# Why does an electron midway between two metal plates see a lower barrier at zero field?

**Question.** A 5 nm SiCOH film fills the gap between the metal diffusion barriers of two neighbouring Cu lines. Both lines are at the same potential, so no field is applied. I want the height of the energy barrier that an electron must pass to leak across. Summing all the electron's images in the two metal surfaces is said to give, at the middle of the film,

$$U_{\rm mid}=-\frac{q^2\ln 2}{4\pi\varepsilon L}.$$

Where do the $\ln 2$ and the prefactor come from? Can the same energy be found without images? And what does it do to the barrier when a small bias is switched on?

---

## Answer

The formula is right, and two separate calculations give it. The first sums the images and charges the electron up step by step. The second uses no images: it finds the work needed to pull the plates away from the electron.

### Conventions

SI units are used, and $q>0$ is the elementary charge. The electron is a point charge $Q=-q$. The film has thickness $L$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. To keep the word "barrier" for the energy barrier, I call the metal diffusion barriers "plates". They are flat, parallel, laterally unbounded ideal conductors at potential zero, with equal work functions, so the film has no built-in field.

The zero of $U$ is the energy of the same electron at rest in an unbounded dielectric of permittivity $\varepsilon$. Let $\Phi_0$ be the barrier height above the Fermi level before image energy is included, taken as constant across the film. The barrier at position $x$ is then $\Phi_0+U(x)$, and a negative $U$ is a reduction.

## Route 1: sum the images, then charge the electron

**Placing the images.** Let the plates be at $0$ and $L$, and the charge $Q$ at $x$ between them. Repeated reflection in both plates gives

- charges $+Q$ at $x+2nL$,
- charges $-Q$ at $-x+2nL$,

with $n$ running over all integers. The term $+Q$ with $n=0$ is the electron itself. All others are images and lie outside the film.

Cut the set off at $|n|\le N$. Reflection in the plate at $0$ pairs each $+Q$ with a $-Q$ at equal distance, so the potential there is zero. Reflection in the plate at $L$ does the same except for one charge $+Q$ at $x-2NL$ and one charge $-Q$ at $-x-2NL$. Their potential at the plate tends to zero as $N\to\infty$.

The sum also converges inside the film. On either side of the film the images alternate in sign and their distances from a given field point increase, so each side is an alternating series with decreasing terms. Such a series is bounded by its first term, which is at most $|Q|/(4\pi\varepsilon\rho)$ at lateral distance $\rho$ from the electron. The potential therefore vanishes on both plates and at large $\rho$. By the uniqueness theorem for Poisson's equation with these boundary conditions, it is the potential in the film.

**The potential of the images at the electron.** The images $+Q$ lie at distances $2|n|L$ from the electron, and the images $-Q$ at distances $|2x-2nL|$. Hence

$$\varphi_{\rm ind}(x)=\frac{Q}{4\pi\varepsilon}\lim_{N\to\infty}\left[\sum_{n=1}^{N}\frac{1}{nL}-\frac{1}{2x}-\sum_{n=1}^{N}\left(\frac{1}{2(nL-x)}+\frac{1}{2(nL+x)}\right)\right].$$

At $x=L/2$ the bracket becomes

$$\frac1L\left[\sum_{n=1}^{N}\frac1n-1-\sum_{n=1}^{N}\left(\frac{1}{2n-1}+\frac{1}{2n+1}\right)\right].$$

In the subtracted terms each odd reciprocal from $1$ to $1/(2N-1)$ occurs twice, and $1/(2N+1)$ occurs once. Writing $1/n=2/(2n)$ in the first sum gives

$$\frac1L\left[-2\sum_{n=1}^{N}\left(\frac{1}{2n-1}-\frac{1}{2n}\right)-\frac{1}{2N+1}\right].$$

The last term vanishes in the limit. For the sum, use

$$\frac{1}{2n-1}-\frac{1}{2n}=\int_0^1(1-t)\,t^{2n-2}\,dt .$$

The integrands are non-negative, so sum and integral may be exchanged, and the geometric series gives

$$\sum_{n=1}^{\infty}\left(\frac{1}{2n-1}-\frac{1}{2n}\right)=\int_0^1\frac{1-t}{1-t^2}\,dt=\int_0^1\frac{dt}{1+t}=\ln2 .$$

The image potential at the middle is therefore

$$\varphi_{\rm ind}\left(\tfrac L2\right)=-\frac{2Q\ln2}{4\pi\varepsilon L}.$$

**From potential to energy.** The images are not independent charges: they grow with the electron's charge. Build up the charge at fixed position as $\lambda Q$, with $\lambda$ going from $0$ to $1$. At stage $\lambda$ the image potential is $\lambda\varphi_{\rm ind}$, and adding $Q\,d\lambda$ costs the work $Q\lambda\varphi_{\rm ind}\,d\lambda$. The charge that flows onto the plates comes from ground at potential zero and brings no energy. The work against the electron's own direct field is the same as in an unbounded dielectric, so it cancels against the reference energy. What remains is

$$U=\int_0^1Q\lambda\varphi_{\rm ind}\,d\lambda=\tfrac12Q\varphi_{\rm ind}.$$

With $Q^2=q^2$,

$$\boxed{U_{\rm mid}=-\frac{q^2\ln2}{4\pi\varepsilon L}}$$

If the sum is stopped at the nearest image in each plate, the potential is $-2Q/(4\pi\varepsilon L)$ and the energy is $-q^2/(4\pi\varepsilon L)$. The remaining images therefore multiply this first estimate by $\ln2$.

## Route 2: pull the plates away and count the work

Now keep the electron at the middle and let the film thickness vary. Put the origin at the electron and the plates at $z=\pm a$, with $a=L/2$. Let $W(a)$ be the field energy in the film,

$$W=\int\frac{|\mathbf D|^2}{2\varepsilon}\,dV .$$

To keep $W$ finite, spread the charge over a small sphere. Outside the sphere this leaves the direct field unchanged, and the radius goes to zero at the end, when energy differences have been taken.

**How the energy changes with thickness.** Move each plate outward by $\delta a$ and fill the new layers with the same dielectric. Construct a trial field as follows. In the old film keep the old $\mathbf D$. In each new layer continue the normal component $D_n(\rho)$ found at the old plate surface straight outward, with no lateral component. This field has the correct divergence everywhere. Its energy exceeds the old energy by

$$\delta W_{\rm trial}=2\,\delta a\int\frac{D_n^2}{2\varepsilon}\,d^2\rho ,$$

where the factor 2 counts the plates.

The true new field $\mathbf D$ differs from the trial field $\mathbf D+\delta\mathbf D$ by a divergence-free $\delta\mathbf D$. The trial energy is

$$W_{\rm trial}=W_{\rm true}+\int\mathbf E\cdot\delta\mathbf D\,dV+\int\frac{|\delta\mathbf D|^2}{2\varepsilon}\,dV .$$

With $\mathbf E=-\nabla\varphi$, integration by parts turns the middle term into a surface integral of $\varphi\,\delta\mathbf D$ over the plates plus a volume integral of $\varphi\,\nabla\cdot\delta\mathbf D$. The first is zero because $\varphi=0$ on the plates, the second because $\delta\mathbf D$ has no divergence. The last term is of second order in $\delta a$. To first order the trial field thus gives the true change:

$$\frac{dW}{da}=\frac1\varepsilon\int D_n^2\,d^2\rho .$$

It is positive: work must be done to pull the plates away, so the electron attracts them. No battery term appears, since the plates stay at potential zero.

**The field at the plates.** Expand the potential along the plates as

$$\varphi(\boldsymbol\rho,z)=\int\frac{d^2k}{(2\pi)^2}\,e^{i\mathbf k\cdot\boldsymbol\rho}\,\varphi_k(z).$$

In the point-charge limit Poisson's equation becomes

$$\varphi_k''-k^2\varphi_k=-\frac Q\varepsilon\,\delta(z),\qquad \varphi_k(\pm a)=0 .$$

Away from $z=0$, the solution that is even in $z$ and vanishes on the plates is $\varphi_k=A\sinh[k(a-|z|)]$. Integrating the equation across $z=0$ fixes the jump in slope:

$$-2Ak\cosh(ka)=-\frac Q\varepsilon
\quad\Rightarrow\quad
A=\frac{Q}{2\varepsilon k\cosh(ka)} .$$

The outward normal displacement at the plate $z=a$ is

$$D_{n,k}=-\varepsilon\varphi_k'(a)=\varepsilon Ak=\frac{Q}{2\cosh(ka)} .$$

By symmetry the other plate has the same value. At $k=0$ it is $Q/2$, so half of the electron's flux ends on each plate, as Gauss's law requires for the symmetric position.

**Doing the integrals.** Parseval's theorem turns the integral over the plate into one over $k$:

$$\frac{dW}{da}=\frac1\varepsilon\int\frac{d^2k}{(2\pi)^2}\,\frac{Q^2}{4\cosh^2(ka)}
=\frac{Q^2}{8\pi\varepsilon}\int_0^\infty\frac{k\,dk}{\cosh^2(ka)} .$$

Set $u=ka$. The integral becomes $a^{-2}$ times

$$\int_0^\infty\frac{u\,du}{\cosh^2u}
=\Big[u(\tanh u-1)\Big]_0^\infty+\int_0^\infty(1-\tanh u)\,du .$$

The boundary term is zero at both ends. The rest is

$$\int_0^\infty\frac{2e^{-2u}}{1+e^{-2u}}\,du=\Big[-\ln(1+e^{-2u})\Big]_0^\infty=\ln2 .$$

Hence

$$\frac{dW}{da}=\frac{Q^2\ln2}{8\pi\varepsilon a^2}.$$

As $a\to\infty$ the film becomes the unbounded dielectric, which is the reference state. The energy relative to it is

$$U_{\rm mid}=W(a)-W(\infty)=-\int_a^\infty\frac{Q^2\ln2}{8\pi\varepsilon a'^2}\,da'=-\frac{Q^2\ln2}{8\pi\varepsilon a}.$$

With $a=L/2$ and $Q^2=q^2$,

$$\boxed{U_{\rm mid}=-\frac{q^2\ln2}{4\pi\varepsilon L}}$$

in agreement with Route 1. The factor $\tfrac12$ that Route 1 drew from the charging process is here part of the field energy density.

## What each route assumes

**Both routes** take a static point charge, ideal flat conductors without lateral edges, and a film with one linear, isotropic and uniform permittivity $\varepsilon$. The plates are at equal potential and the film holds no other charge.

**Route 1** further assumes

- reflection symmetry: each plate is a plane, and the uniform dielectric lets an image charge satisfy the boundary condition;
- the uniqueness theorem, with a potential that vanishes on the plates and at large lateral distance;
- a reversible charging process at fixed position, in which the image potential is proportional to the charge.

It does not assume that the electron is at the middle until the sum is evaluated, so it also gives $U(x)$.

**Route 2** further assumes

- translation symmetry along the plates, which lets each lateral wavevector be solved separately;
- the field energy density $|\mathbf D|^2/(2\varepsilon)$, and the stationarity of the total energy that was shown above;
- a sequence of films from thickness $L$ to infinity, all with the same $\varepsilon$;
- an electron midway between the plates throughout, which makes the two plates contribute equally.

It uses neither image charges nor the relation $U=\tfrac12Q\varphi_{\rm ind}$.

## What this does to the barrier

**The middle is the top of the barrier.** In Route 1 the parts of $U(x)$ that depend on $x$ are negative multiples of $1/x$, $1/(nL-x)$ and $1/(nL+x)$. Each of these reciprocals is convex for $0<x<L$, so $U(x)$ is concave. It is also symmetric about $L/2$. Its maximum is therefore at the middle, and the barrier top at zero field is

$$\Phi_{\rm top}=\Phi_0-\Delta,\qquad \Delta=\frac{q^2\ln2}{4\pi\varepsilon L}.$$

**Numbers for a model film.** Take $L=$ 5 nm and an assumed relative permittivity of 2.5. These define a model of the film in the question, and the values below belong to that model.

- The residual reduction is $\Delta=$ 79.8 meV.
- The two nearest images alone would give 115 meV.
- At 400 K, the Boltzmann factor $\exp(-\Phi_{\rm top}/k_BT)$ for reaching the barrier top is 10.1 times its value without image energy.

**Switching on a bias.** Hold the plate at $x=L$ at potential $+V$ and measure energies from the Fermi level of the plate at $x=0$. By linearity the force on the electron is the image force plus that of the uniform field $V/L$, so the barrier becomes $\Phi_0+U(x)-qVx/L$. With $s=x/L$, the lowering of its top is

$$\Lambda(V)=\min_{0<s<1}\left[qVs-U(sL)\right].$$

For its evaluation, the series of Route 1 can be written with the digamma function $\psi$ and Euler's constant $\gamma$. From $\psi(1+y)=-\gamma+\sum_{n\ge1}\left[1/n-1/(n+y)\right]$ and $\psi(s)=\psi(1+s)-1/s$,

$$U(sL)=\frac{q^2}{16\pi\varepsilon L}\left[\psi(s)+\psi(1-s)+2\gamma\right].$$

At $s=\tfrac12$, where $\psi(\tfrac12)=-\gamma-2\ln2$, this returns $-\Delta$.

Compare this with the Schottky formula, which keeps one plate. There the energy is $-q^2/(16\pi\varepsilon x)-qVx/L$. Its maximum lies at $x^2=qL/(16\pi\varepsilon V)$ and gives the lowering

$$S(V)=\sqrt{\frac{q^3V}{4\pi\varepsilon L}},$$

which goes to zero with $V$. Two inequalities place $\Lambda$ relative to both limits:

1. Since $qVs\ge0$ for $V\ge0$, we have $\Lambda(V)\ge\Delta$.
2. Route 1 gives $U(x)$ as the one-plate energy $-q^2/(16\pi\varepsilon x)$ minus $\dfrac{q^2}{8\pi\varepsilon}\displaystyle\sum_{n\ge1}\left[\frac{nL}{n^2L^2-x^2}-\frac1{nL}\right]$. Every term of this sum is positive, so $U$ lies below the one-plate energy and $\Lambda(V)>S(V)$.

The one-plate lowering equals the residual reduction at the bias

$$V^*=\frac{4\pi\varepsilon L\Delta^2}{q^3}=\frac{\Delta}{q}\ln2 ,$$

which is 55.3 mV for the model film. Below $V^*$ the Schottky formula predicts less lowering than the film already has at zero bias. Minimising numerically gives:

| Bias (V) | One plate, $S$ (meV) | Both plates, $\Lambda$ (meV) | Position of top, $x/L$ |
|---|---|---|---|
| 0 | 0 | 79.8 | 1/2 |
| 0.02 | 48.0 | 89.6 | 0.479 |
| 0.1 | 107 | 125 | 0.404 |
| 0.5 | 240 | 244 | 0.232 |

The bias moves the top from the middle towards the negative plate. As $V\to0$ the lowering tends to $\Delta$, because both plates still attract the electron when no field is applied.

How far does the one-plate Schottky formula miss the barrier lowering at small bias? The plot shows $\Lambda$ and $S$ against $V$ for the model film, with $L=$ 5 nm and $\varepsilon_r=$ 2.5 held fixed. At zero bias $S$ misses the whole of $\Delta$; it reaches that level only at $V^*=$ 55.3 mV, and at higher bias it closes in on $\Lambda$ from below.

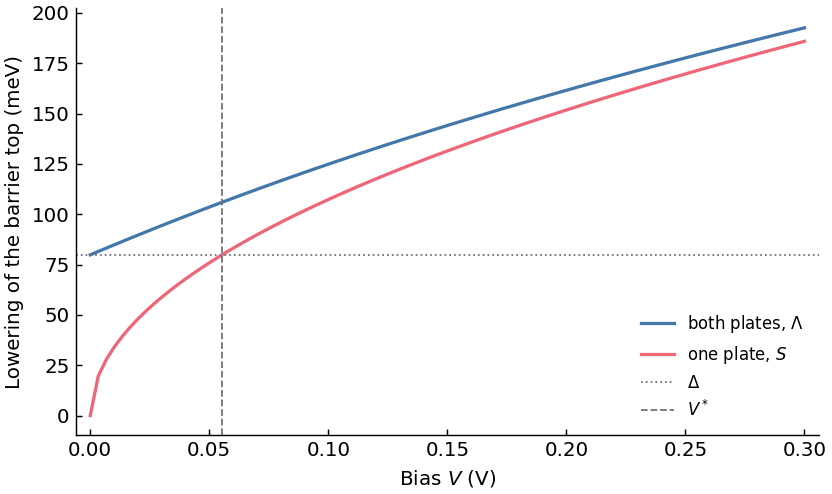

